DAMKÖHLER'S SMALL-SCALE TURBULENT BURNING VELOCITY IN A METHANE-AIR ABATEMENT BURNER

Result

Let turbulence raise the diffusivity of heat and fuel in a premixed flame from α to α + D_T, and let the chemical time stay unchanged. The turbulent burning velocity S_T and the laminar burning velocity S_L then obey

S_T / S_L = √(1 + D_T/α).  (1)

With D_T = C u′ℓ, where u′ is the rms velocity fluctuation, ℓ the eddy size and C a constant, this becomes

S_T / S_L = √(1 + C Pr Re_t), Re_t = u′ℓ/ν, Pr = ν/α,  (2)

where ν is the kinematic viscosity. At fixed C and Pr, the ratio approaches √(C Pr Re_t), a square-root growth, when C Pr Re_t → ∞.

Problem

A model swirl burner for exhaust abatement burns premixed methane-air. The turbulence at the flame has u′ = 2.4 m/s and ℓ = 0.50 mm. The premixed gas reaches the flame at a volume flow Q = 1000 cm³/s.

The model uses these assumed parameters:
• laminar burning velocity S_L = 0.10 m/s
• thermal diffusivity α = 1.0 cm²/s, uniform through the flame
• kinematic viscosity ν = 0.70 cm²/s
• mixing coefficient C = 0.50
• reduced ignition temperature θ_i = 0.70

Small-scale turbulence is defined here by two conditions: ℓ < α/S_L, and ℓ/u′ < τ, where τ is the chemical time of the rate law below.

(a) Find τ and test both conditions.
(b) Find D_T, S_T and the thickness of the turbulent preheat zone.
(c) Find the flame area that consumes Q, with and without turbulence.
(d) Find S_T when u′ doubles at fixed ℓ, and the local exponent n = d ln S_T / d ln u′ at the original u′.

Solution

1. Premises and flame equation

Density and heat capacity are constant. The flame is steady in the mean and locally planar. Heat and fuel share one diffusivity a, which is α in the laminar flame and α + D_T in the turbulent one. The mean reaction rate is the rate law evaluated at the mean temperature and mean fuel fraction.

The x axis is normal to the flame and points from unburnt to burnt gas. Gas crosses the flame in the +x direction at speed S. Swirl velocity along the flame surface carries no net heat into the balance, because the mean temperature is uniform along that surface.

Define θ = (T − T_u)/(T_b − T_u), with T_u the unburnt and T_b the burnt temperature. Then θ = 0 far upstream and θ = 1 far downstream. Let Y be the fuel fraction divided by its unburnt value. With w the reaction rate in these scaled variables,

S dθ/dx = a d²θ/dx² + w
S dY/dx = a d²Y/dx² − w.

Adding them removes w. The sum θ + Y equals 1 at both ends, and the bounded solution with these end values is θ + Y = 1 throughout. A reaction of first order in fuel, active above θ_i, therefore has

w = 0 for θ < θ_i
w = (1 − θ)/τ for θ > θ_i.

2. Burning velocity

Take a temperature profile that rises monotonically, and put x = 0 where θ = θ_i. The upstream solution that vanishes at x → −∞ is

θ = θ_i exp(Sx/a), x < 0.

The downstream solution that tends to 1 at x → +∞ is

θ = 1 − (1 − θ_i) exp(−kx), x > 0,

where k is the positive root of

a k² + S k = 1/τ.  (3)

The rate is finite, so dθ/dx is continuous at x = 0:

θ_i S/a = (1 − θ_i) k, hence k = θ_i S / [(1 − θ_i) a].

Insertion into (3) gives

(S²/a) [θ_i² + θ_i(1 − θ_i)] / (1 − θ_i)² = 1/τ.

The square bracket equals θ_i, so

S = (1 − θ_i) √[a/(θ_i τ)].  (4)

The unit of a/τ is (m²/s)/s = m²/s², and its root is a velocity.

Integrating the flame equation over all x provides a check. The diffusion term drops out because dθ/dx vanishes at both ends, which leaves S = ∫ w dx = (1 − θ_i)/(kτ). Substituting k reproduces (4).

Equation (4) with a = α gives S_L, and with a = α + D_T it gives S_T. Both flames have the same θ_i and τ, which cancel in the ratio. This proves (1). Since D_T/α = C u′ℓ/α = C (ν/α)(u′ℓ/ν), equation (2) follows.

3. Part (a): chemical time and conditions

Solving (4) for τ in the laminar flame gives

τ = (1 − θ_i)² α / (θ_i S_L²) = 1.29 ms.

The laminar preheat length, over which θ falls upstream by a factor e, is

α/S_L = (1.00 × 10⁻⁴ m²/s) / (0.10 m/s) = 1 mm.

This exceeds ℓ = 0.50 mm. The eddy time is

ℓ/u′ = (5.00 × 10⁻⁴ m) / (2.4 m/s) = 0.208 ms,

which is shorter than τ. Both conditions hold.

4. Part (b): turbulent flame

The turbulent diffusivity is

D_T = C u′ℓ = 0.50 × (2.4 m/s) × (5.00 × 10⁻⁴ m) = 6.00 × 10⁻⁴ m²/s = 6 cm²/s.

Hence D_T/α = 6, and

S_T/S_L = √(1 + 6) = 2.65
S_T = 2.65 × 0.10 m/s = 0.265 m/s.

Equation (2) gives the same ratio with Re_t = 17.1 and Pr = 0.700.

The turbulent preheat length is

(α + D_T)/S_T = (7.00 × 10⁻⁴ m²/s) / (0.265 m/s) = 2.65 mm.

It is larger than the laminar length by the same factor as the burning velocity, because (α + D_T)/S_T = (α/S_L) √(1 + D_T/α).

5. Part (c): flame area

At constant density, a flame of area A with normal burning velocity S consumes the volume flow Q = S A. Therefore

without turbulence: A = Q/S_L = (0.00100 m³/s) / (0.10 m/s) = 0.0100 m² = 100 cm²
with turbulence: A = Q/S_T = (0.00100 m³/s) / (0.265 m/s) = 0.00378 m² = 37.8 cm².

The higher burning velocity reduces the required area by the factor S_T/S_L.

6. Part (d): response to stronger turbulence

Doubling u′ at fixed ℓ doubles D_T and halves the eddy time, so both small-scale conditions still hold. The new burning velocity is

S_T = S_L √(1 + 2D_T/α) = 0.10 m/s × √(1 + 2 × 6) = 0.361 m/s.

This is 1.36 times the value in part (b), less than the factor √2 of pure square-root growth.

The logarithm of (1) is ln S_T = ln S_L + ½ ln(1 + D_T/α). Since D_T is proportional to u′ at fixed C and ℓ, differentiation gives

n = D_T / [2(α + D_T)] = 0.429.

The exponent stays below 1/2 for every finite D_T because α is positive. It tends to 1/2 when D_T/α → ∞, which is the square-root limit of (2).

How closely does the burning velocity follow square-root growth as u′ rises? The figure shows S_T from (1) and its square-root limit S_L √(D_T/α) against u′, with ℓ = 0.50 mm, S_L = 0.10 m/s, α = 1.0 cm²/s and C = 0.50 held fixed. The full result lies above the limit throughout, and the gap between them narrows as u′ increases.

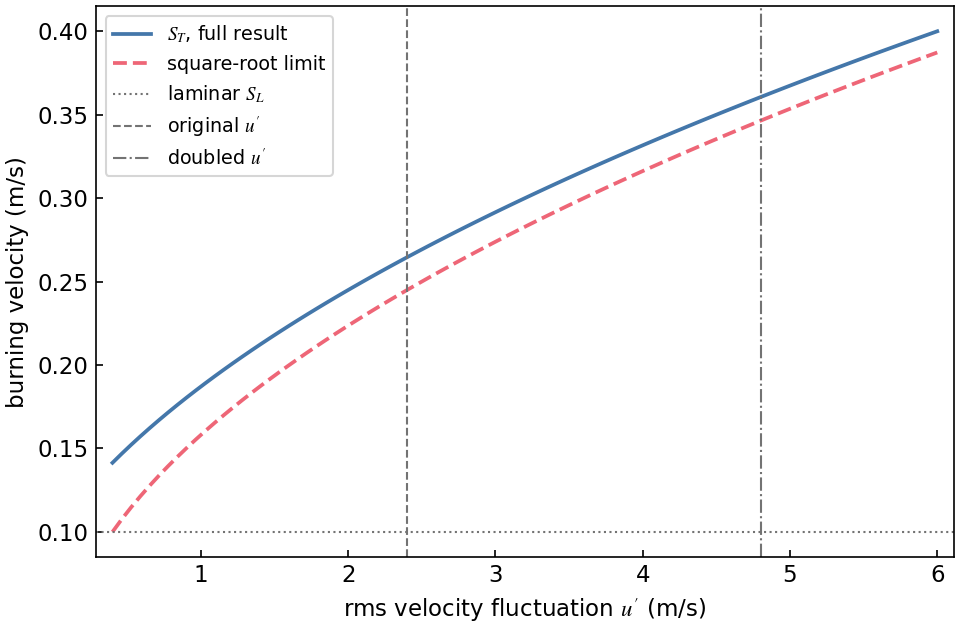

Answers for the model burner

(a) τ = 1.29 ms; both small-scale conditions hold.
(b) D_T = 6 cm²/s, S_T = 0.265 m/s, preheat length 2.65 mm.
(c) Flame area 100 cm² without turbulence and 37.8 cm² with it.
(d) S_T = 0.361 m/s at doubled u′; n = 0.429 at the original u′.